## Question

Split the electron repulsion as $1/r=\operatorname{erf}(\mu r)/r+\operatorname{erfc}(\mu r)/r$ and leave the second part to a density functional. For large $\mu$, the short-range exchange and correlation energies should depend on the probability of finding two electrons at the same point. Where do the coefficients come from, including the $\mu^{-3}$ one, and which normalisation of the pair density do they need? Could someone also work it out for two electrons in a harmonic trap, the Hooke atom at $\omega=1/2$? I would like to use it as a model of a semiconductor quantum dot.

## Answer

The result, derived in Problems 1 to 4, is

$$E_x^{\rm sr,\mu}=-\frac{\pi}{4\mu^2}\int n(\mathbf r)^2\,d^3r+O(\mu^{-4}),$$

$$E_c^{\rm sr,\mu}=\frac{\pi}{2\mu^2}\int P_c(\mathbf r,\mathbf r)\,d^3r+\frac{2\sqrt{2\pi}}{3\mu^3}\int P(\mathbf r,\mathbf r)\,d^3r+o(\mu^{-3}).$$

**Conventions and premises.** Atomic units are used. The pair density $P(\mathbf r_1,\mathbf r_2)$ is summed over spins and integrates to $N(N-1)$, so the repulsion energy is $\frac12\iint P/r_{12}$. $P$ without a superscript belongs to the fully interacting ground state with density $n$. $P_{\rm KS}$ belongs to the Kohn-Sham determinant $\Phi$ with the same density, and $P_c=P-P_{\rm KS}$. The system is finite and closed-shell, with nondegenerate ground states along the connection, smooth potentials and smooth orbitals.

Write $W^{\rm lr,\mu}$ and $W^{\rm sr,\mu}$ for the two parts of the repulsion operator, and

$$F^\mu[n]=\min_{\Psi\to n}\langle\Psi|T+W^{\rm lr,\mu}|\Psi\rangle,\qquad F=F^\infty .$$

The short-range energies are defined by

$$E_H^{\rm sr,\mu}+E_x^{\rm sr,\mu}=\langle\Phi|W^{\rm sr,\mu}|\Phi\rangle,\qquad E_c^{\rm sr,\mu}=F-F^\mu-\langle\Phi|W^{\rm sr,\mu}|\Phi\rangle ,$$

where $E_H^{\rm sr,\mu}=\frac12\iint n(\mathbf r_1)n(\mathbf r_2)\operatorname{erfc}(\mu r_{12})/r_{12}$.

### Problem 1: the connection formula

*Express $F-F^\mu$ through the pair densities $P^\nu$ of the minimising states $\Psi^\nu$ with $\nu\ge\mu$.*

**Solution.** The minimiser is stationary under variations that keep the density fixed. The derivative of $F^\nu$ therefore comes from the explicit $\nu$ in the interaction:

$$\frac{\partial}{\partial\nu}\frac{\operatorname{erf}(\nu r)}{r}=\frac{2}{\sqrt\pi}e^{-\nu^2r^2}.$$

Multiply by $\frac12P^\nu$, integrate over both positions, and then integrate over $\nu$ from $\mu$ to infinity:

$$F-F^\mu=\int_\mu^\infty d\nu\,\frac{1}{\sqrt\pi}\iint P^\nu(\mathbf r_1,\mathbf r_2)\,e^{-\nu^2r_{12}^2}\,d^3r_1\,d^3r_2 .$$

The Gaussian has width of order $1/\nu$, so large $\mu$ calls for $P^\nu$ at separations of that order.

### Problem 2: exchange

*Find the leading term of $E_x^{\rm sr,\mu}$ and compare it with the local-density approximation.*

**Solution.** For doubly occupied orbitals with one-particle density matrix $\gamma$,

$$P_{\rm KS}(\mathbf r_1,\mathbf r_2)=n(\mathbf r_1)n(\mathbf r_2)-\tfrac12|\gamma(\mathbf r_1,\mathbf r_2)|^2 .$$

The second term is the exchange part. Since $\gamma(\mathbf r,\mathbf r)=n(\mathbf r)$, it equals $-n^2/2$ at coalescence, and $P_{\rm KS}(\mathbf r,\mathbf r)=n^2/2$.

The weight of the short-range interaction follows with $x=\mu r$ and one integration by parts:

$$\int\frac{\operatorname{erfc}(\mu r)}{r}\,d^3r=\frac{4\pi}{\mu^2}\int_0^\infty x\operatorname{erfc}(x)\,dx=\frac{4\pi}{\mu^2}\cdot\frac14=\frac{\pi}{\mu^2}.$$

Hence

$$E_x^{\rm sr,\mu}=\frac12\cdot\frac{\pi}{\mu^2}\int\left(-\frac{n^2}{2}\right)d^3r+O(\mu^{-4})=-\frac{\pi}{4\mu^2}\int n^2\,d^3r+O(\mu^{-4}).$$

There is no $\mu^{-3}$ term: for smooth orbitals, at fixed midpoint, the direction average of $|\gamma|^2$ has no term linear in the separation.

In a uniform unpolarised gas with Fermi wavenumber $k_F$, the exchange part of the pair density is

$$-\frac{n^2}{2}\left[\frac{3(\sin y-y\cos y)}{y^3}\right]^2,\qquad y=k_Fr .$$

The bracket tends to 1 as $y\to0$. The gas then has the exchange energy $-\pi n^2/(4\mu^2)$ per volume at leading order. Inserting the local density gives the same integral as above, so **local-density short-range exchange is exact at order $\mu^{-2}$** for these closed-shell systems.

### Problem 3: two electrons close together

*Find $P^\nu$ at separations $r\sim1/\nu$, through relative order $1/\nu$.*

**Solution.** Let $\mathbf R$ be the midpoint and $\mathbf r$ the separation of a pair. Hold the spins and the other electrons fixed, and split the wave function into parts even and odd in $\mathbf r$. The odd part is of order $r$. Its product with the even part averages to zero over directions, and its square is of order $\nu^{-2}$. The even part is thus sufficient.

The pair's kinetic energy is $-\frac14\nabla_R^2-\nabla_r^2$. With $x=\nu r$, write the even part as $A\,[1+f(x)/\nu]$, where $A$ doesn't depend on $\mathbf r$. The terms of order $\nu$ in the Schrödinger equation give

$$\frac{1}{x^2}\frac{d}{dx}\left(x^2\frac{df}{dx}\right)=\frac{\operatorname{erf}(x)}{x}.$$

The potentials and the energy are bounded near $r=0$ and enter at higher order. The solutions finite at $x=0$ are

$$f(x)=\frac{x}{2}\operatorname{erf}(x)+\frac{e^{-x^2}}{2\sqrt\pi}+\frac{\operatorname{erf}(x)}{4x}+C .$$

To fix $C$, take as a premise that at fixed $r>0$ the state $\Psi^\nu$ differs from the fully interacting $\Psi$ by $o(\nu^{-1})$. Kato's cusp condition makes the even part of $\Psi$ proportional to $1+r/2$ at small $r$. For $x\gg1$ the inner solution reads

$$1+\frac{f}{\nu}\to1+\frac r2+\frac C\nu+\frac{1}{4\nu^2r}.$$

With $A$ set equal to the coalescence value of $\Psi$, matching requires $C=0$. After averaging over directions,

$$P^\nu=P(\mathbf R,\mathbf R)\left[1+\frac{2f(\nu r)}{\nu}\right]+o(\nu^{-1}).$$

At $x=0$, $f=1/\sqrt\pi$. The softened repulsion therefore raises the coalescence density by the factor $1+2/(\sqrt\pi\,\nu)$ to this order.

### Problem 4: correlation

*Combine Problems 1 to 3 to obtain $E_c^{\rm sr,\mu}$ through order $\mu^{-3}$.*

**Solution.** Take the remainder of Problem 3 to stay $o(\nu^{-1})$ when integrated over $\mathbf R$ with the Gaussian weight. Two radial integrals are needed:

$$\int_0^\infty x^2e^{-x^2}dx=\frac{\sqrt\pi}{4},\qquad \int_0^\infty x^2e^{-x^2}f(x)\,dx=\frac{1}{2\sqrt2}.$$

For the second, the three terms of $f$ contribute, in order,

$$\frac{5}{16\sqrt2}+\frac{1}{16\sqrt2}+\frac{1}{8\sqrt2}=\frac{1}{2\sqrt2}.$$

The integrand over $\nu$ in Problem 1 becomes

$$\frac{4\pi}{\sqrt\pi}\left[\frac{1}{\nu^3}\cdot\frac{\sqrt\pi}{4}+\frac{2}{\nu^4}\cdot\frac{1}{2\sqrt2}\right]\int P(\mathbf R,\mathbf R)\,d^3R=\left[\frac{\pi}{\nu^3}+\frac{2\sqrt{2\pi}}{\nu^4}\right]\int P(\mathbf R,\mathbf R)\,d^3R .$$

Integration from $\mu$ to infinity gives

$$F-F^\mu=\left[\frac{\pi}{2\mu^2}+\frac{2\sqrt{2\pi}}{3\mu^3}\right]\int P(\mathbf r,\mathbf r)\,d^3r+o(\mu^{-3}).$$

The determinant's energy is, by the weight found in Problem 2,

$$\langle\Phi|W^{\rm sr,\mu}|\Phi\rangle=\frac{\pi}{2\mu^2}\int P_{\rm KS}(\mathbf r,\mathbf r)\,d^3r+O(\mu^{-4}).$$

Subtracting it turns $P$ into $P_c$ in the $\mu^{-2}$ term and leaves the $\mu^{-3}$ term unchanged. This is the correlation formula stated at the top. If the pair density were normalised to $N(N-1)/2$, both correlation coefficients would double.

### Problem 5: the Hooke atom at $\omega=1/2$

*Find the ground state, its coalescence density and its density $n(r)$.*

**Solution.** The Hamiltonian is

$$H=\sum_{i=1}^{2}\left(-\tfrac12\nabla_i^2+\tfrac18r_i^2\right)+\frac{1}{r_{12}} .$$

It separates into a centre-of-mass oscillator with ground state $e^{-R^2/2}$ and energy $3/4$, and the relative Hamiltonian $-\nabla_r^2+r^2/16+1/r$. Substitution shows that

$$\left(-\nabla_r^2+\frac{r^2}{16}+\frac1r\right)\left(1+\frac r2\right)e^{-r^2/8}=\frac54\left(1+\frac r2\right)e^{-r^2/8}.$$

This function has no node, so it is the relative ground state. The total energy is $3/4+5/4=2$. Because $2R^2+r_{12}^2/2=r_1^2+r_2^2$, the spatial wave function of the singlet is

$$\Psi=\mathcal N\left(1+\frac{r_{12}}2\right)e^{-(r_1^2+r_2^2)/4},\qquad \mathcal N^{-2}=4\pi^{5/2}(8+5\sqrt\pi).$$

With $N(N-1)=2$, the coalescence density is $P(\mathbf r,\mathbf r)=2\mathcal N^2e^{-r^2}$, and

$$\int P(\mathbf r,\mathbf r)\,d^3r=2\mathcal N^2\pi^{3/2}=\frac{1}{2\pi(8+5\sqrt\pi)}.$$

For the density, put the second electron at displacement $\mathbf s$ from the first. The integral over the directions of $\mathbf s$ leaves

$$n(r)=\frac{8\pi\mathcal N^2e^{-r^2}}{r}\int_0^\infty s\left(1+\frac s2\right)^2e^{-s^2/2}\sinh(rs)\,ds .$$

Gaussian integration gives

$$n(r)=8\pi\mathcal N^2e^{-r^2/2}\left\{\sqrt{\frac\pi2}\left[\frac74+\frac{r^2}4+\left(r+\frac1r\right)\operatorname{erf}\frac{r}{\sqrt2}\right]+e^{-r^2/2}\right\}.$$

The Kohn-Sham state doubly occupies the orbital $\sqrt{n/2}$, so $P_{\rm KS}(\mathbf r,\mathbf r)=n(r)^2/2$.

### Problem 6: the numbers for a model quantum dot

*Treat the Hooke atom as two electrons in a parabolic dot of a model semiconductor, and evaluate the expansion at $\mu=$ 10 inverse effective bohr.*

**Solution.** The model has an isotropic parabolic band and a uniform permittivity. The assumed effective mass is 0.05 electron masses and the assumed relative permittivity is 12. Let $m^*$ be the mass ratio and $\varepsilon_r$ the relative permittivity. Measured in the effective units

$$a^*=\frac{\varepsilon_r}{m^*}a_0,\qquad E_h^*=\frac{m^*}{\varepsilon_r^2}E_h ,$$

the dot has exactly the Hamiltonian of Problem 5. Here $a^*$ is 12.7 nm and $E_h^*$ is 9.45 meV. The trap's level spacing $E_h^*/2$ is 4.72 meV, and the separation length $1/\mu$ is 1.27 nm.

Numerical integration of $n^2$ and the closed form for $P$ give these integrals, in units of $a^{*-3}$:

| Integral over space | Value |
|---|---|
| $\int n^2$ | 0.06734 |
| $\int P_{\rm KS}(\mathbf r,\mathbf r)=\frac12\int n^2$ | 0.03367 |
| $\int P(\mathbf r,\mathbf r)$ | 0.009439 |
| $\int P_c(\mathbf r,\mathbf r)$ | −0.02423 |

Correlation lowers the integrated coalescence density to 0.280 of its Kohn-Sham value. That makes the leading correlation term negative.

The interacting coalescence density $P(\mathbf r,\mathbf r)$ lies below the Kohn-Sham value $n(r)^2/2$ throughout the dot. Both are plotted against the distance from the trap centre for $\omega=1/2$, in effective units. Their ratio is 0.42 at the centre and falls to 0.17 at $r=2a^*$.

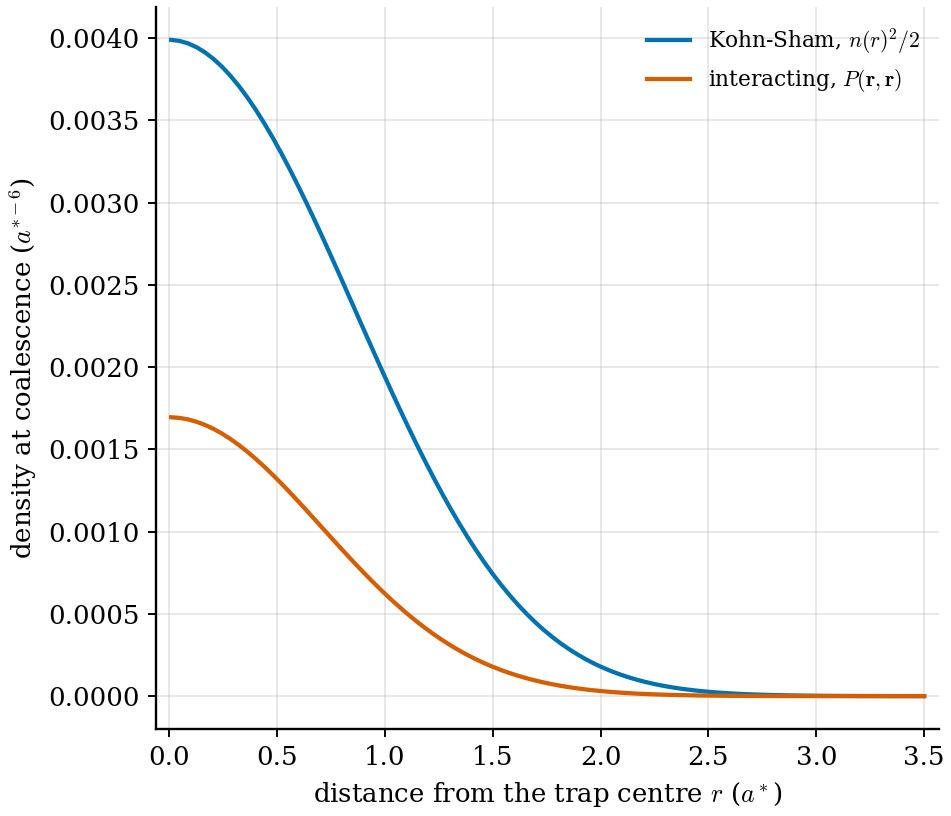

| Term | in $E_h^*$ | in meV |
|---|---|---|
| Exchange, $-\frac{\pi}{4\mu^2}\int n^2$ | −5.29 × 10⁻⁴ | −0.00500 |
| Correlation, $\frac{\pi}{2\mu^2}\int P_c$ | −3.81 × 10⁻⁴ | −0.00360 |
| Correlation, $\frac{2\sqrt{2\pi}}{3\mu^3}\int P$ | 1.58 × 10⁻⁵ | 1.49 × 10⁻⁴ |
| Sum of the three terms | −8.94 × 10⁻⁴ | −0.00844 |

The $\mu^{-3}$ term is positive and offsets a fraction 0.0414 of the leading correlation term. Through order $\mu^{-3}$, the short-range exchange-correlation energy of this model dot is therefore **−0.00844 meV**. Its exchange part, the first row of the table, is also what the local-density approximation gives at order $\mu^{-2}$.